# Seitz algebra and the normal subgroup of translations

**Conventions.** Operations are active: they move points, and the Cartesian frame stays fixed. Vectors are columns, typed as rows. The Seitz symbol $\{R|\mathbf v\}$, with $R$ a real orthogonal $3\times3$ matrix, denotes the map

$$\{R|\mathbf v\}\,\mathbf r=R\,\mathbf r+\mathbf v .$$

In a product the right factor acts first. $E$ is the unit matrix. The image of the origin fixes $\mathbf v$, and the images of the unit vectors then fix $R$. Equal maps therefore have equal point parts $R$ and equal translation parts $\mathbf v$.

**Premises.** The crystal is infinite and periodic in three dimensions. Its space group $G$ is a group of such maps. The set $T$ of all pure translations in $G$ consists of the $\{E|\mathbf t\}$ with $\mathbf t$ in the lattice

$$\Lambda=\{\,n_1\mathbf a_1+n_2\mathbf a_2+n_3\mathbf a_3 : n_j\in\mathbb Z\,\},$$

where the primitive vectors $\mathbf a_j$ are linearly independent. The point group $P$ is the set of all matrices $R$ that occur in $G$.

## Problem 1. Product and inverse

Find the product of two Seitz operations, the identity and the inverse. When do two operations commute?

**Solution.** Apply the factors in turn:

$$R_1(R_2\mathbf r+\mathbf v_2)+\mathbf v_1=R_1R_2\,\mathbf r+(R_1\mathbf v_2+\mathbf v_1).$$

Hence

$$\{R_1|\mathbf v_1\}\{R_2|\mathbf v_2\}=\{R_1R_2\,|\,R_1\mathbf v_2+\mathbf v_1\}. \tag{1}$$

The product is associative, being a composition of maps. The identity is $e=\{E|\mathbf 0\}$. An inverse $\{R'|\mathbf v'\}$ of $\{R|\mathbf v\}$ must satisfy $RR'=E$ and $R\mathbf v'+\mathbf v=\mathbf 0$, so

$$\{R|\mathbf v\}^{-1}=\{R^{-1}\,|\,-R^{-1}\mathbf v\}. \tag{2}$$

In the opposite order the product is $\{E|R^{-1}\mathbf v-R^{-1}\mathbf v\}=e$, so the inverse is two-sided.

Block multiplication shows that the $4\times4$ matrices

$$\begin{pmatrix}R&\mathbf v\\ \mathbf 0^{\mathsf T}&1\end{pmatrix},$$

acting on columns $(\mathbf r,1)$, obey the same rule (1). They form a faithful representation.

Compare (1) with the product in reverse order. Two operations commute if and only if

$$R_1R_2=R_2R_1\quad\text{and}\quad (R_1-E)\mathbf v_2=(R_2-E)\mathbf v_1. \tag{3}$$

## Problem 2. Conjugating a translation

Show that $T$ is an abelian normal subgroup of $G$, and that every $R\in P$ maps $\Lambda$ onto itself. Which elements of $G$ commute with all of $T$?

**Solution.** By (1) and (2),

$$\{E|\mathbf t_1\}\{E|\mathbf t_2\}=\{E|\mathbf t_1+\mathbf t_2\},\qquad \{E|\mathbf t\}^{-1}=\{E|-\mathbf t\}.$$

The lattice is closed under sums and negatives, and vector addition commutes. So $T$ is an abelian subgroup, isomorphic to $\mathbb Z^3$.

Take $g=\{R|\mathbf v\}\in G$. Then $g\{E|\mathbf t\}=\{R|R\mathbf t+\mathbf v\}$. Multiplying by $g^{-1}$ on the right gives the point part $E$ and the translation part $R(-R^{-1}\mathbf v)+R\mathbf t+\mathbf v$. The vector $\mathbf v$ cancels:

$$\{R|\mathbf v\}\{E|\mathbf t\}\{R|\mathbf v\}^{-1}=\{E|R\mathbf t\}. \tag{4}$$

The left side is a product of elements of $G$, so it lies in $G$. The right side is a pure translation. Since $T$ holds all pure translations of $G$, it follows that $R\mathbf t\in\Lambda$. Thus $R\Lambda\subseteq\Lambda$. The same argument for $g^{-1}$ gives $R^{-1}\Lambda\subseteq\Lambda$, that is, $\Lambda\subseteq R\Lambda$. Therefore

$$R\Lambda=\Lambda,\qquad gTg^{-1}=T. \tag{5}$$

The lattice is invariant under $P$, and $T$ is normal. The proof does not require $\{R|\mathbf 0\}$ to belong to $G$.

By (4), the conjugacy class of $\{E|\mathbf t\}$ consists of the translations $R\mathbf t$ with $R\in P$. An element commutes with all of $T$ if and only if $R\mathbf a_j=\mathbf a_j$ for all three $j$. This means $R=E$, so the element itself lies in $T$.

## Problem 3. The quotient group

(a) Find the cosets of $T$ and prove $G/T\cong P$. (b) Choose one element $g_R=\{R|\mathbf v_R\}$ in each coset, with $\mathbf v_E=\mathbf 0$. Find the condition that the $\mathbf v_R$ obey, and show that it suffices to define a space group.

**Solution.** (a) Let $\{R|\mathbf v\}$ and $\{R|\mathbf v'\}$ lie in $G$. By (1) and (2),

$$\{R|\mathbf v'\}\{R|\mathbf v\}^{-1}=\{E|\mathbf v'-\mathbf v\},$$

so $\mathbf v'-\mathbf v\in\Lambda$. Conversely, $\{E|\mathbf t\}\{R|\mathbf v\}=\{R|\mathbf v+\mathbf t\}$ lies in $G$ for each $\mathbf t\in\Lambda$. A coset $Tg$ thus consists of all elements with the same point part, and it equals $gT$ by (5).

Multiply arbitrary members of two cosets:

$$\{R_1|\mathbf v_1+\mathbf t_1\}\{R_2|\mathbf v_2+\mathbf t_2\}=\{E|\mathbf t_1+R_1\mathbf t_2\}\,\{R_1|\mathbf v_1\}\{R_2|\mathbf v_2\}. \tag{6}$$

By (5), $\mathbf t_1+R_1\mathbf t_2\in\Lambda$. The coset of the product is therefore independent of the members chosen.

Define $\varphi(\{R|\mathbf v\})=R$. By (1), $\varphi$ is a homomorphism, so its image $P$ is a group. Its kernel is $T$. The first isomorphism theorem gives

$$G/T\cong P,\qquad T\{R|\mathbf v\}\mapsto R. \tag{7}$$

(b) The product of two representatives lies in the coset of $R_1R_2$. Write $g_{R_1}g_{R_2}=\{E|\mathbf f\}\,g_{R_1R_2}$. Then (1) requires

$$\mathbf f(R_1,R_2)=R_1\mathbf v_{R_2}+\mathbf v_{R_1}-\mathbf v_{R_1R_2}\in\Lambda. \tag{8}$$

Conversely, let an orthogonal group $P$ leave $\Lambda$ invariant, and let the $\mathbf v_R$ satisfy (8). The set of all $\{R|\mathbf v_R+\mathbf t\}$ contains $e$ and is closed under products by (6) and (8). For inverses, take (8) with $\mathbf f=\mathbf f(R,R^{-1})$:

$$-R^{-1}(\mathbf v_R+\mathbf t)=\mathbf v_{R^{-1}}-R^{-1}(\mathbf f+\mathbf t).$$

The last term is a lattice vector, so the inverse (2) lies in the set. The set is a group, and its pure translations are $T$.

## Problem 4. What lattice invariance implies

Rewrite the operations in lattice coordinates. Show that $P$ is finite, and find the possible rotation angles.

**Solution.** Let $A$ have the columns $\mathbf a_1,\mathbf a_2,\mathbf a_3$, and put $\mathbf r=A\xi$ with $\xi=(x,y,z)$. The operation becomes $\xi\mapsto W\xi+w$, where

$$W=A^{-1}RA,\qquad w=A^{-1}\mathbf v.$$

Write it as $(W|w)$, with round brackets for lattice coordinates. The derivations of (1), (2) and (4) did not use orthogonality, so these rules hold for $(W|w)$ unchanged. Lattice translations are $(E|n)$ with an integer triple $n$.

Column $j$ of $W$ holds the coordinates of $R\mathbf a_j$, which is a lattice vector by (5). Squared lengths are $\xi^{\mathsf T}M\xi$, with the metric $M=A^{\mathsf T}A$. Since $AW=RA$ and $R^{\mathsf T}R=E$,

$$W_{ij}\in\mathbb Z,\qquad W^{\mathsf T}MW=M. \tag{9}$$

Each $R\mathbf a_j$ is a lattice vector of length $|\mathbf a_j|$. A sphere contains finitely many lattice points, and the three images determine $R$. Hence $P$ is finite, and $T$ has the finite index $|P|$ in $G$.

An orthogonal $R$ is plus or minus a proper rotation through an angle $\theta$, with $0\le\theta\le\pi$. The trace does not depend on the basis, so

$$\operatorname{tr}W=\operatorname{tr}R=\pm(1+2\cos\theta)\in\mathbb Z.$$

Thus $2\cos\theta\in\{2,1,0,-1,-2\}$ and $\theta\in\{0,\pi/3,\pi/2,2\pi/3,\pi\}$. The proper rotation has order 1, 6, 4, 3 or 2, respectively.

Which rotation angles can a lattice admit? The plot shows the trace $1+2\cos\theta$ of a proper rotation, which falls steadily from 3 to $-1$ and is an integer only at the five marked angles. A fivefold rotation, with $\theta=2\pi/5$, has the trace 1.62, between the sixfold value 2 and the fourfold value 1, so it cannot leave $\Lambda$ invariant.

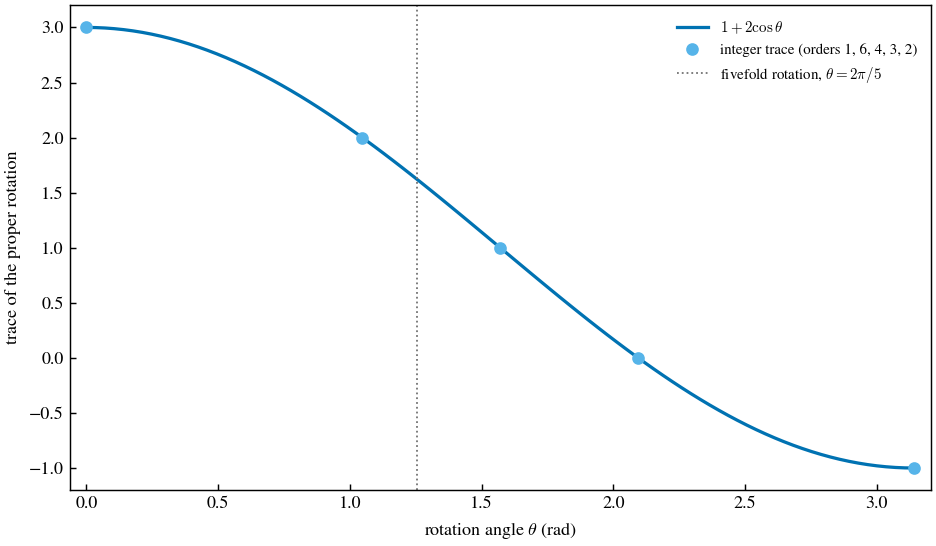

## Problem 5. Origin shifts and intrinsic translations

Find how $g=\{R|\mathbf v\}$ changes when the origin moves to $\mathbf p$. Isolate the part of $\mathbf v$ that is independent of the origin, and decide when $g$ has a fixed point. Locate the axis, plane or centre when $R^2=E$.

**Solution.** The new position vectors are $\mathbf r-\mathbf p$, so the operation reads

$$\{E|-\mathbf p\}\{R|\mathbf v\}\{E|\mathbf p\}=\{R\,|\,\mathbf v+(R-E)\mathbf p\}. \tag{10}$$

Point parts and pure translations are unchanged.

Let $N$ be the order of $R$, which is finite by Problem 4. Repeated use of (1) gives

$$g^N=\{E|N\boldsymbol\tau\},\qquad \boldsymbol\tau=\Pi\,\mathbf v,\qquad \Pi=\frac1N\sum_{k=0}^{N-1}R^k. \tag{11}$$

Since $g^N\in G$, the vector $N\boldsymbol\tau$ lies in $\Lambda$. From $R\Pi=\Pi R=\Pi$ follows $\Pi^2=\Pi$: this matrix projects onto the vectors fixed by $R$. Also $\Pi(R-E)=0$, so the shift (10) leaves $\boldsymbol\tau$ unchanged. Call $\boldsymbol\tau$ the intrinsic translation. A rotation with $\boldsymbol\tau\ne\mathbf 0$ is a screw, and a reflection with $\boldsymbol\tau\ne\mathbf 0$ is a glide.

*Lemma.* A finite group $H$ of Seitz operations has a fixed point. For any $\mathbf r$, form the centroid

$$\bar{\mathbf r}=\frac1{|H|}\sum_{h\in H}h\,\mathbf r.$$

A map $\mathbf r\mapsto R\mathbf r+\mathbf v$ carries the centroid of a set of points to the centroid of their images. An element of $H$ permutes the terms of the sum, so it fixes $\bar{\mathbf r}$.

If $\boldsymbol\tau=\mathbf 0$, then $g$ generates a finite group and has a fixed point. If $g$ has a fixed point, so does the translation $g^N$, which forces $\boldsymbol\tau=\mathbf 0$. The two conditions are equivalent.

For $R^2=E$, the points that $g$ displaces by $\boldsymbol\tau$ satisfy $(E-R)\mathbf r=\mathbf v-\boldsymbol\tau=\tfrac12(E-R)\mathbf v$. Hence

$$\boldsymbol\tau=\tfrac12(\mathbf v+R\mathbf v),\qquad \mathbf r=\tfrac12\mathbf v+\mathbf u\quad\text{with } R\mathbf u=\mathbf u. \tag{12}$$

These points form the axis of a twofold rotation or screw, or the plane of a reflection or glide. For $R=-E$ they reduce to the inversion centre $\mathbf v/2$, and $\boldsymbol\tau=\mathbf 0$.

## Problem 6. Quotient versus subgroup

Call $G$ symmorphic if, for some origin, it contains $\{R|\mathbf 0\}$ for every $R\in P$. Show that $G$ has a subgroup isomorphic to $P$ if and only if it is symmorphic.

**Solution.** If $G$ is symmorphic, the elements $\{R|\mathbf 0\}$ multiply like the matrices $R$ and form the required subgroup.

Conversely, let $H\cong P$ be a subgroup of $G$. It is finite. A nonzero translation has infinite order, so $H\cap T=\{e\}$ and $\varphi$ is one-to-one on $H$. Since $|H|=|P|$, each $R\in P$ occurs once in $H$. By the lemma, $H$ has a fixed point. With the origin at that point, every element of $H$ has the form $\{R|\mathbf 0\}$.

A test follows. If all elements of some coset have $\boldsymbol\tau\ne\mathbf 0$, none of them fixes a point, and $G$ is not symmorphic. The isomorphism (7) holds in either case.

## Problem 7. The monoclinic lattice

Name the primitive vectors $\mathbf a,\mathbf b,\mathbf c$, with lengths $a,b,c$. Let

$$W_2=\operatorname{diag}(-1,1,-1),\qquad W_m=\operatorname{diag}(1,-1,1).$$

Find the metrics that admit these point parts, and the group that they generate.

**Solution.** The matrix $W_2^{\mathsf T}MW_2$ is $M$ with the signs of $M_{12}=M_{21}$ and $M_{23}=M_{32}$ reversed. Condition (9) therefore demands $\mathbf a\cdot\mathbf b=\mathbf b\cdot\mathbf c=0$. Since $W_m=-W_2$, it adds no further condition. The angle $\beta$ between $\mathbf a$ and $\mathbf c$ remains free:

$$M=\begin{pmatrix}a^2&0&ac\cos\beta\\0&b^2&0\\ac\cos\beta&0&c^2\end{pmatrix}. \tag{13}$$

This is the primitive monoclinic lattice with unique axis $\mathbf b$. The matrix $W_2$ keeps $\mathbf b$ and reverses the plane normal to it, so it is the rotation through $\pi$ about $\mathbf b$. The matrix $W_m$ is the reflection in that plane.

Further, $W_2^2=W_m^2=E$ and $W_2W_m=W_mW_2=-E$. Hence

$$P=\{E,\,W_2,\,W_m,\,-E\}=C_{2h}\cong\mathbb Z_2\times\mathbb Z_2,$$

an abelian group of order 4.

## Problem 8. The product of $2_1$ and $c$

On this lattice take a screw $2_1$ with $\boldsymbol\tau=\mathbf b/2$, and a glide $c$ with its plane normal to $\mathbf b$ and $\boldsymbol\tau=\mathbf c/2$. Identify their product. Then move the origin to its fixed point.

**Solution.** First put the origin where the screw axis meets the glide plane. The two operations are

$$S_0=(W_2|0,\tfrac12,0),\qquad C_0=(W_m|0,0,\tfrac12).$$

By (1), the translation part of $S_0C_0$ is $W_2(0,0,\tfrac12)+(0,\tfrac12,0)$, so

$$S_0C_0=(-E|0,\tfrac12,-\tfrac12).$$

By (12) this is an inversion with centre $p=(0,\tfrac14,-\tfrac14)$. The centre lies neither on the axis nor on the plane.

Shift the origin to $p$ with (10). The translation parts become

$$\begin{aligned}
S_0:&\quad (0,\tfrac12,0)+(0,0,\tfrac12)=(0,\tfrac12,\tfrac12),\\
C_0:&\quad (0,0,\tfrac12)+(0,-\tfrac12,0)=(0,-\tfrac12,\tfrac12),\\
S_0C_0:&\quad (0,\tfrac12,-\tfrac12)-2p=(0,0,0).
\end{aligned}$$

Replace the glide by another member of its coset, by following it with the translation $\mathbf b$. The representatives used from here on are $e$ and

$$S=(W_2|w),\qquad C=(W_m|w),\qquad I=(-E|0),\qquad w=(0,\tfrac12,\tfrac12). \tag{14}$$

By (12), $S$ has the axis $x=0$, $z=\tfrac14$, and $C$ has the plane $y=\tfrac14$. Their intrinsic translations are still $\mathbf b/2$ and $\mathbf c/2$.

## Problem 9. The group $P2_1/c$

Define $G=T\cup TS\cup TC\cup TI$. (a) Show that this is a space group, denoted $P2_1/c$, and compare $SC$ with $CS$. (b) Verify (4) for $S$. (c) Find all elements with a fixed point. Is $G$ symmorphic?

**Solution.** (a) Write $t_{n_1n_2n_3}=(E|n)$, with a bar for a minus sign. The vectors needed in (1) are

$$W_2w=(0,\tfrac12,-\tfrac12),\qquad W_mw=(0,-\tfrac12,\tfrac12).$$

Adding $w$ to each gives

$$SC=(-E|0,1,0),\qquad CS=(-E|0,0,1), \tag{15}$$

and likewise $S^2=t_{010}$ and $C^2=t_{001}$. The products with $I$ are $SI=(W_m|w)$, $CI=(W_2|w)$, $IS=(W_m|-w)$ and $IC=(W_2|-w)$, where $-w=w+(0,-1,-1)$. In the table the row gives the left factor.

| | $S$ | $C$ | $I$ |
|---|---|---|---|
| $S$ | $t_{010}$ | $t_{010}\,I$ | $C$ |
| $C$ | $t_{001}\,I$ | $t_{001}$ | $S$ |
| $I$ | $t_{0\bar1\bar1}\,C$ | $t_{0\bar1\bar1}\,S$ | $e$ |

Every entry is a lattice translation times a representative, so (8) holds. The point parts are integer matrices that are their own inverses, so they leave $\Lambda$ invariant. By Problem 3, $G$ is a space group. Deleting the translations from the table leaves the multiplication table of $C_{2h}$, as (7) requires.

By (15), $SC$ is the inversion at $(0,\tfrac12,0)$ and $CS$ is the inversion at $(0,0,\tfrac12)$. They differ by a lattice translation:

$$SCS^{-1}C^{-1}=(SC)(CS)^{-1}=t_{01\bar1}. \tag{16}$$

The point parts commute, but the second condition in (3) fails: $(W_2-E)w=(0,0,-1)$, whereas $(W_m-E)w=(0,-1,0)$. So $G$ is not abelian, although both $T$ and $G/T$ are.

(b) By (2) and (1),

$$S^{-1}=(W_2|0,-\tfrac12,\tfrac12),\qquad S\,(E|n)=(W_2|-n_1,\;n_2+\tfrac12,\;-n_3+\tfrac12).$$

Multiplying the second by $S^{-1}$ on the right adds $W_2(0,-\tfrac12,\tfrac12)=(0,-\tfrac12,-\tfrac12)$ to its translation part. The halves cancel:

$$S\,(E|n)\,S^{-1}=(E|-n_1,n_2,-n_3)=(E|W_2n).$$

(c) Apply (12) to the general element $(E|n)\,g_R$ of each coset.

| Coset | Intrinsic translation | Location |
|---|---|---|
| $TS$ | $(0,\;n_2+\tfrac12,\;0)$ | axis $x=\tfrac12n_1$, $z=\tfrac14+\tfrac12n_3$ |
| $TC$ | $(n_1,\;0,\;n_3+\tfrac12)$ | plane $y=\tfrac14+\tfrac12n_2$ |
| $TI$ | $(0,0,0)$ | centre $\tfrac12(n_1,n_2,n_3)$ |

No integer triple makes the intrinsic translation vanish in $TS$ or $TC$. Nonzero translations fix no point either. The elements with a fixed point are therefore $e$ and the inversions, which have eight centres in the cell $0\le x,y,z<1$. By Problem 6, $P2_1/c$ is not symmorphic: it has $C_{2h}$ as a quotient, but no subgroup isomorphic to $C_{2h}$.

## Problem 10. A model of monoclinic ZrO₂

Model monoclinic ZrO₂ with the group $P2_1/c$ in the coordinates of (14). The cell and the positions are assumed round parameters, and the numerical results belong to this model. Take $a$ = 5.1 Å, $b$ = 5.2 Å, $c$ = 5.3 Å and $\beta$ = 1.75 rad, with

- Zr at (0.30, 0.05, 0.20),
- O1 at (0.05, 0.35, 0.35),
- O2 at (0.45, 0.75, 0.50).

All other atoms are images of these under $G$.

(a) Count the atoms in a cell. (b) Apply the screw and the glide to Zr in both orders, and find the distance between the two results. (c) Find how the vector from Zr to O1 transforms.

**Solution.** (a) By (14), the images of $\xi=(x,y,z)$ are

$$S\xi=(-x,\;y+\tfrac12,\;\tfrac12-z),\qquad C\xi=(x,\;\tfrac12-y,\;z+\tfrac12),\qquad I\xi=(-x,-y,-z).$$

Suppose two of the four points $\xi,S\xi,C\xi,I\xi$ differ by a lattice vector. Then an element of $G$ with point part other than $E$ fixes $\xi$. By Problem 9(c), $\xi$ is then an inversion centre, and $2x$ is an integer.

All three assumed sites have $0<x<\tfrac12$, so each yields $|G/T|=4$ atoms per cell. Within one orbit the first coordinate is $\pm x$ modulo 1. The three assumed values of $x$ differ, so the orbits are distinct. The cell contains 4 Zr and 8 O, or four formula units.

(b) By (15),

$$SC\,\xi=(-x,\;1-y,\;-z),\qquad CS\,\xi=(-x,\;-y,\;1-z).$$

The images of Zr, not reduced into the cell, are:

| Operation | $x$ | $y$ | $z$ |
|---|---|---|---|
| $e$ | 0.30 | 0.05 | 0.20 |
| $S$ | -0.30 | 0.55 | 0.30 |
| $C$ | 0.30 | 0.45 | 0.70 |
| $I$ | -0.30 | -0.05 | -0.20 |
| $SC$ | -0.30 | 0.95 | -0.20 |
| $CS$ | -0.30 | -0.05 | 0.80 |

The last three rows are the same Zr site in three different cells. The difference $SC\,\xi-CS\,\xi=(0,1,-1)$ is independent of $\xi$, in agreement with (16). By (13) its length is

$$|\mathbf b-\mathbf c|=\sqrt{b^2+c^2},$$

which is 7.42 Å in the model.

(c) In a difference of two positions the translation part cancels:

$$(W|w)\,\xi_{\mathrm O}-(W|w)\,\xi_{\mathrm{Zr}}=W\delta,\qquad \delta=\xi_{\mathrm O}-\xi_{\mathrm{Zr}}.$$

All members of a coset thus act alike on interatomic vectors, and the action is that of $G/T\cong P$. For O1, $\delta$ = (-0.25, 0.30, 0.15). By (13) its length $d$ obeys

$$d^2=a^2\delta_1^2+b^2\delta_2^2+c^2\delta_3^2+2ac\,\delta_1\delta_3\cos\beta,$$

which gives $d$ = 2.25 Å.

The screw sends $\delta$ to $(-\delta_1,\delta_2,-\delta_3)$, and the glide sends it to $(\delta_1,-\delta_2,\delta_3)$. Both preserve the squares and the product $\delta_1\delta_3$, so all four Zr atoms of the cell have an O1 atom at this distance.

The products $SC$ and $CS$ both send $\delta$ to $-\delta$. They place the inverted Zr–O1 pair at two positions separated by the lattice vector $\mathbf b-\mathbf c$. In $G$ the product of $2_1$ and $c$ is an inversion whose centre depends on the order of the factors. In $G/T$ both orders give the single coset $TI$, which corresponds to the inversion of $C_{2h}$.